Dear colleague,

A meta-GGA is an exchange-correlation functional that depends on the kinetic energy density of the orbitals as well as on the density and its gradient. Carried unchanged into the time domain, it makes the motion of the electrons depend on the gauge in which you describe your applied field. I derive this below, remove the dependence with a term built from the current, find what that term adds to the equations for excitation energies, and end with numbers for a uniformly boosted electron gas.

1. Premises and conventions

I use Hartree atomic units, in which ħ and the electron mass are 1, the electron charge is −1 and two electrons repel with energy 1/r. The electrons are nonrelativistic, their spins are collinear, and the coupling of spin to a magnetic field is left out. Your field enters through a potential energy v(r,t) and a vector potential 𝒜(r,t). The kinetic operator is ½(p + 𝒜)² with p = −i∇, and the electric force on an electron is −∇v + ∂𝒜/∂t.

The orbitals are smooth and orthonormal, and they either decay or are periodic, so that integration by parts leaves no surface terms. The occupied orbitals φ_k of one spin, each holding one electron, define the density, the paramagnetic current density and the kinetic energy density:

n = Σ_k |φ_k|²,   j = Σ_k Im(φ_k* ∇φ_k),   τ = ½ Σ_k |∇φ_k|².   (1)

All three belong to one spin. I suppress the spin label, write Σ_σ for a sum over both spins, call the total density ρ = Σ_σ n, and take n > 0 wherever I divide by it. Currents are particle currents. Since the velocity operator is p + 𝒜, the physical current is J = j + n𝒜.

The energy is

E = Σ_σ ∫ (τ + 𝒜·j + ½n𝒜² + nv) d³r + E_H + E_xc,
E_xc = ∫ e(n↑, n↓, ∇n↑, ∇n↓, τ↑, τ↓) d³r.   (2)

Here E_H is the Hartree energy, with potential v_H, and e is a smooth real function. For each spin I abbreviate

w = ∂e/∂τ,   s = ∂e/∂n − ∇·(∂e/∂∇n),   (3)

with the other arguments of e held fixed in each partial derivative.

The last premise is the adiabatic generalised Kohn-Sham equation. The energy is evaluated with the orbitals of the present instant and is differentiated with respect to the orbitals themselves:

i ∂φ_k/∂t = δE/δφ_k* ≡ Hφ_k.   (4)

2. The orbital equation and the flux it conserves

Take any energy that depends on the orbitals through n, j and τ, and write its variation as

δE = Σ_σ ∫ (V δn + U·δj + M δτ) d³r,

which defines the real fields V, U and M. Vary one φ* while holding φ fixed. Since Im(φ*∇φ) = (φ*∇φ − φ∇φ*)/(2i), the definitions (1) give

δn = φ δφ*,   δj = (δφ* ∇φ − φ ∇δφ*)/(2i),   δτ = ½ ∇δφ*·∇φ.

Integrating by parts moves the gradients off δφ*, and its coefficient is

Hφ = −½ ∇·(M∇φ) + [U·∇φ + ∇·(Uφ)]/(2i) + Vφ.   (5)

In operator form H = ½ p·Mp + ½(U·p + p·U) + V. It is Hermitian and common to all orbitals of one spin, so they stay orthonormal.

From (4), ∂|φ|²/∂t = 2 Im(φ*Hφ). I take the three terms of (5) in turn. In the first, φ*∇·(M∇φ) = ∇·(Mφ*∇φ) − M|∇φ|², and the last piece is real, so the term contributes −∇·[M Im(φ*∇φ)]. The second contributes −2U·Re(φ*∇φ) − |φ|²∇·U, which is −∇·(U|φ|²). The third contributes nothing, because V|φ|² is real. Summing over the occupied orbitals gives

∂n/∂t = −∇·(Mj + nU).   (6)

For the energy (2), which I shall call the uncorrected one,

M = 1 + w,   U = 𝒜,   V = v + ½𝒜² + v_H + s.

Equation (6) then reads

∂n/∂t = −∇·(J + wj),   (7)

and without a vector potential

∂n/∂t = −∇·[(1 + w) j].   (8)

The right side is a divergence, so the number of electrons of each spin is conserved. The flux that moves the density, however, differs from the physical current by wj. The continuity equation ∂n/∂t + ∇·J = 0 is violated wherever ∇·(wj) is not zero.

3. The gauge dependence

A gauge transformation with a smooth real function χ(r,t), the same for both spins, is

φ_k → exp(iχ) φ_k,   𝒜 → 𝒜 − ∇χ,   v → v − ∂χ/∂t.   (9)

It changes neither the electric force nor the magnetic field ∇×𝒜, so it must not change anything you measure. The gradient of an orbital becomes exp(iχ)(∇φ_k + iφ_k∇χ). Inserting this in (1) gives

n → n,   j → j + n∇χ,   τ → τ + j·∇χ + ½n|∇χ|².   (10)

It follows that J and the kinetic combination τ + 𝒜·j + ½n𝒜² are invariant. The τ inside e has no such compensating terms. To first order in χ,

δE_xc = Σ_σ ∫ w j·∇χ d³r = −Σ_σ ∫ χ ∇·(wj) d³r.

The divergence that spoils continuity in (7) is thus the same quantity that measures the gauge dependence of E_xc.

The dependence reaches the density itself. Take an instant at which the orbitals are real, so that j = 0 and the flux in (7) is J. Describe the same state in another gauge. To first order in χ the flux is now J + wn∇χ, and the two predictions for ∂n/∂t differ by −∇·(wn∇χ). Multiplying this difference by χ and integrating gives ∫ wn|∇χ|² d³r, which is not zero for a nonconstant χ confined to a region where w has one sign. Two descriptions of one experiment then predict different densities.

4. The current correction

Define for each spin the velocity field u = j/n and the corrected kinetic energy density

θ = τ − |j|²/(2n) = ½ Σ_k |(p − u)φ_k|².   (11)

The second form expands to τ − u·j + ½nu², which equals the first. The operator in it, p − u = (p + 𝒜) − J/n, is the velocity operator minus the local physical velocity J/n = u + 𝒜.

Under (10), the quantity |j|²/(2n) increases by j·∇χ + ½n|∇χ|². That is the increase of τ, so θ is gauge invariant. Moreover Σ_k φ_k*∇φ_k = ½∇n + ij, and the Cauchy-Schwarz inequality gives ¼|∇n|² + |j|² ≤ 2nτ. Hence θ ≥ |∇n|²/(8n), the lower bound that τ obeys for real orbitals.

The corrected functional is the same function e with θ in place of τ for each spin. From here on, w and s in corrected equations are the derivatives (3) evaluated at θ. Being built from n and θ, they are gauge invariant. The variation of (11) is

δθ = δτ − u·δj + ½u² δn,

and multiplying it by w gives the new fields

M = 1 + w,   U = 𝒜 − wu,   V = v + ½𝒜² + v_H + s + ½wu².   (12)

In the flux of (6) the extra terms cancel: Mj + nU = (1 + w)j + n𝒜 − wj = J. Therefore

∂n/∂t = −∇·J   (13)

for each spin, whatever the function e. Continuity holds with the physical current.

To prove gauge invariance of the dynamics, insert (12) in (5) and collect the terms containing w:

H = ½(p + 𝒜)² + v + v_H + s + ½ (p − u)·w (p − u).   (14)

Under (9) and (10), u becomes u + ∇χ. For any function φ,

(p + 𝒜 − ∇χ) exp(iχ)φ = exp(iχ)(p + 𝒜)φ,
(p − u − ∇χ) exp(iχ)φ = exp(iχ)(p − u)φ.

Applying each identity twice shows that the transformed Hamiltonian, acting on exp(iχ)φ, gives exp(iχ)(H − ∂χ/∂t)φ. The left side of (4) becomes exp(iχ)(i∂φ/∂t − φ ∂χ/∂t). The terms in ∂χ/∂t cancel, so a solution in one gauge is mapped onto a solution in the other, with the same n and J at every time.

5. Linear response

Now add the premise that v is static, 𝒜 = 0, and the ground state has a complete set of real orbitals with energies ε. I label occupied orbitals k, l and unoccupied ones a, b. Real orbitals have j = 0, so θ = τ and u = 0, and (14) coincides with the uncorrected Hamiltonian. The two functionals share these orbitals, their energies and the total energy E₀.

I describe a small spin-conserving disturbance by a unitary rotation that mixes unoccupied into occupied orbitals. To first order,

φ_k → φ_k + Σ_a z_ak φ_a,   z_ak = x_ak + i y_ak,

with x and y real. The pair index ak includes the spin. Substitution in (1) gives, for each spin and to first order,

δn = 2 Σ_ak x_ak φ_a φ_k,
δτ = Σ_ak x_ak ∇φ_a·∇φ_k,
δj = 2 Σ_ak y_ak t_ak,   (15)

where

t_ak = ½(φ_k∇φ_a − φ_a∇φ_k)

is the real transition current. The matrix element of the paramagnetic current operator between φ_k on the left and φ_a on the right is −i t_ak. According to (15), x changes the density and τ, while y carries the current.

The energy has no term linear in z, because H has no matrix elements between occupied and unoccupied orbitals. Complex conjugation of all orbitals reverses y and j and leaves n, τ and θ unchanged. Both energies are therefore even in y and contain no products of x with y. To second order,

E = E₀ + xᵀ(A + B)x + yᵀ(A − B)y,   (16)

which defines the real symmetric response matrices A and B.

Equation (4) is the Euler-Lagrange equation of L = Σ ⟨φ_k| i∂/∂t |φ_k⟩ − E, the sum running over the occupied orbitals of both spins. Mixing occupied orbitals among themselves leaves E unchanged and adds a total time derivative to L, so it can be left out. To second order in z the first term of L is yᵀ dx/dt − xᵀ dy/dt. Varying y and x gives

dx/dt = (A − B)y,   dy/dt = −(A + B)x.   (17)

A free oscillation of frequency ω therefore obeys

(A − B)(A + B)x = ω²x,

and these frequencies are the excitation energies of the theory.

First take the uncorrected functional and set x = 0. By (15), n and τ do not change at first order, so the second derivatives of E_H and E_xc do not enter the second-order energy. What remains is the change of Σ ⟨φ_k|H|φ_k⟩ with H frozen at its ground-state form. The rotation transfers the weight y_ak² from level k to level a, so this change is Σ_ak (ε_a − ε_k) y_ak². The uncorrected A − B is thus diagonal, with the orbital energy differences as its entries.

Next take the difference between the corrected and uncorrected energies. Expanding e in θ − τ = −|j|²/(2n) gives

ΔE = −½ Σ_σ ∫ (w/n) |δj|² d³r   (18)

to second order in z. Since j is itself of first order, w and n take their ground-state values here; their changes would enter at third order. Equation (18) has the form of an interaction between currents, with the kernel

f(r,r′) = −(w/n) δ(r − r′),   (19)

acting between equal spins and equal Cartesian components.

By (15), δj contains y and no x. Comparison with (16) shows that A + B is unchanged. Inserting δj in (18) gives for the corrected functional

(A − B)_ak,bl = (ε_a − ε_k) δ_ab δ_kl − 2 δ_σσ′ ∫ (w/n) t_ak·t_bl d³r,   (20)

where σ and σ′ are the spins of the two pairs. The factor 2 is the ½ of (18) times the two factors of 2 from (15). Half of the new term goes into A, and the opposite of that half into B. Under the premises of this section, (20) is the entire effect of the correction on the response matrices.

6. The response to a kick

Equation (20) restores a sum rule. Apply the impulse v = −η g(r) δ(t), with g real and η small. It multiplies each orbital by exp(iηg). Immediately afterwards, to first order, x = 0 and y = ηG, where G_ak = ∫ φ_a g φ_k d³r. By (16) the energy has risen by η² Gᵀ(A − B)G.

The same rise follows from (10) with χ = ηg and with 𝒜 kept at zero: n is unchanged, j = ηn∇g, and τ has grown by ½η²n|∇g|². For the uncorrected functional, equating the two expressions gives

Σ_ak (ε_a − ε_k) G_ak² = ½ Σ_σ ∫ (1 + w) n |∇g|² d³r.   (21)

Comparing j = ηn∇g with (15) gives 2 Σ_ak G_ak t_ak = n∇g for each spin. The second term of (20) therefore contributes −½ Σ_σ ∫ wn|∇g|² d³r to Gᵀ(A − B)G. This cancels the w in (21), and for the corrected functional

Gᵀ(A − B)G = ½ ∫ ρ |∇g|² d³r.   (22)

Suppose you observe the moment ∫ gρ d³r. By (15) and (17), its rate of change just after the kick is 2Gᵀ dx/dt = 2η Gᵀ(A − B)G. With (22) this is η ∫ ρ|∇g|² d³r, the rate obtained by giving each electron the velocity η∇g that Newton's law demands. This is the f-sum rule in its short-time form. The uncorrected functional weights each spin's contribution with 1 + w.

7. The uniformly boosted electron gas

Consider an infinite, spin-unpolarised electron gas on a fixed neutralising background, which cancels the Hartree potential. The orbital equations are local, so I apply them to the infinite system and count energies per electron. At rest, each spin fills the plane waves exp(iq·r) up to the Fermi wave number q_F. Integration over the Fermi sphere gives

n = q_F³/(6π²),   j = 0,   τ = τ₀(n) = (3/10) q_F² n.

For e I assume a model, the Dirac exchange energy density multiplied by a factor linear in τ:

e = −Σ_σ [3q_F n/(4π)] [1 − κ(τ/τ₀ − 1)].   (23)

Here q_F and τ₀ are the functions of the local n just given, and κ is an assumed positive constant. For the gas at rest, (23) reduces to Dirac exchange. Differentiation gives

w = κ [3q_F n/(4π)]/τ₀ = 5κ/(2πq_F),   (24)

which is independent of τ.

Now apply a uniform force du₀/dt, with u₀ starting from zero. By Newton's law it should bring the gas to the velocity u₀(t). You can describe the force in a vector gauge, with 𝒜 = u₀ and v = 0, or in a scalar gauge, with 𝒜 = 0 and v = −r·du₀/dt. The transformation (9) with χ = u₀·r leads from the first to the second.

In the vector gauge all the fields in (5) are uniform. Each orbital remains exp(iq·r) times a time-dependent phase, so j = 0 and τ = θ = τ₀.

In the scalar gauge the solutions are exp[i(q + u₀)·r] times a time-dependent phase. The time derivative of u₀·r in the exponent matches the potential −r·du₀/dt in (4), and all remaining terms are independent of position and fix the phase. The Fermi sphere is displaced by u₀, and (10) gives

j = nu₀,   τ = τ₀ + ½nu₀²,   θ = τ₀.

A uniform flux has no divergence, so I identify the transport velocity from the motion of wave packets. By (5), a plane wave of wave vector Q has the energy ½MQ² + U·Q + V and the group velocity MQ + U. The average over occupied states is (Mj + nU)/n, the flux of (6) divided by n.

For the uncorrected functional this velocity is u₀ in the vector gauge and (1 + w)u₀ in the scalar gauge. The kinetic plus exchange energy gained per electron follows from (2) and (23). It is ½u₀² in the vector gauge, where E_xc does not change, and ½(1 + w)u₀² in the scalar gauge, where e grows by ½wnu₀² for each spin.

For the corrected functional the flux is J = nu₀ and θ = τ₀ in both gauges, so the velocity is u₀ and the energy gain is ½u₀². The energy removed in the scalar gauge is ½wnu₀² per spin and unit volume, which is the kernel energy (18) with δj = nu₀. Because (23) is linear in τ, this holds for a boost of any size.

The transport velocity also fixes a frequency. Let the uniform gas be the interior of a thick slab whose distant faces serve to supply the force. A displacement ξ of the electrons normal to the faces leaves surface charges ±ρξ, so du₀/dt = −4πρξ. In (2) the field of these charges belongs to the scalar potential v_H, so the results for the scalar gauge apply. For the uncorrected functional dξ/dt = (1 + w)u₀, and the gas oscillates freely with

ω² = 4πρ(1 + w).   (25)

For the corrected functional dξ/dt = u₀, and ω² = 4πρ, the square of the classical plasma frequency.

8. Numbers

Let the gas model the conduction electrons of a metal wiring line on a chip, with the free-electron mass, an assumed density ρ = 8 × 10²² cm⁻³ and the assumed value κ = 0.1. The results belong to this model. The Fermi wave number is q_F = (3π²ρ)^(1/3) = 0.705 in atomic units, and (24) gives w = 0.113. For a boost to u₀ = 10⁵ m/s the predictions are as follows.

Uncorrected functional, scalar gauge:
   transport velocity 1.11 × 10⁵ m/s
   energy gain per electron 31.6 meV

Uncorrected functional in the vector gauge, and corrected functional in either gauge:
   transport velocity 1.00 × 10⁵ m/s
   energy gain per electron 28.4 meV

With the uncorrected functional, passing from the vector to the scalar gauge raises the velocity and the energy gain by 11.3 percent. By (25), the same functional puts the plasma energy ħω at 11.08 eV, which is 0.577 eV above the classical value. Replacing τ by τ − |j|²/(2n) removes the excess 3.21 meV per electron from the energy gain and puts the plasma energy at the classical 10.50 eV.

The transport velocity after a boost to u₀ = 100 km/s is plotted against the density ρ, for the assumed κ = 0.1 and for half and twice that value. In the scalar gauge the uncorrected functional overshoots u₀ by the fraction w, which by (24) is proportional to κ/q_F, so the gauge dependence is strongest in the dilute gas. The uncorrected functional in the vector gauge and the corrected functional in either gauge give u₀ at every density, whatever the value of κ.

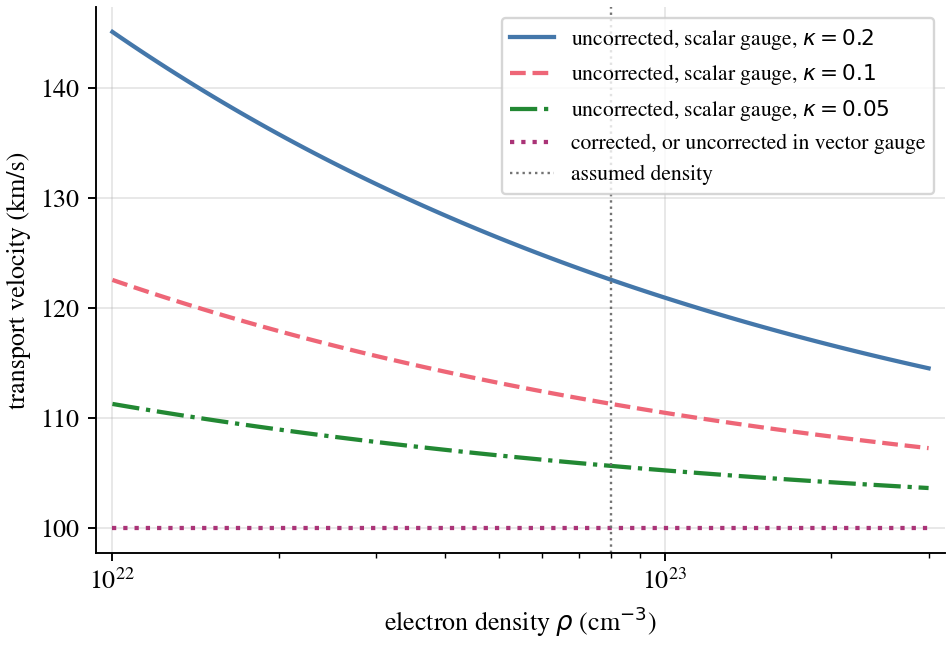

With best regards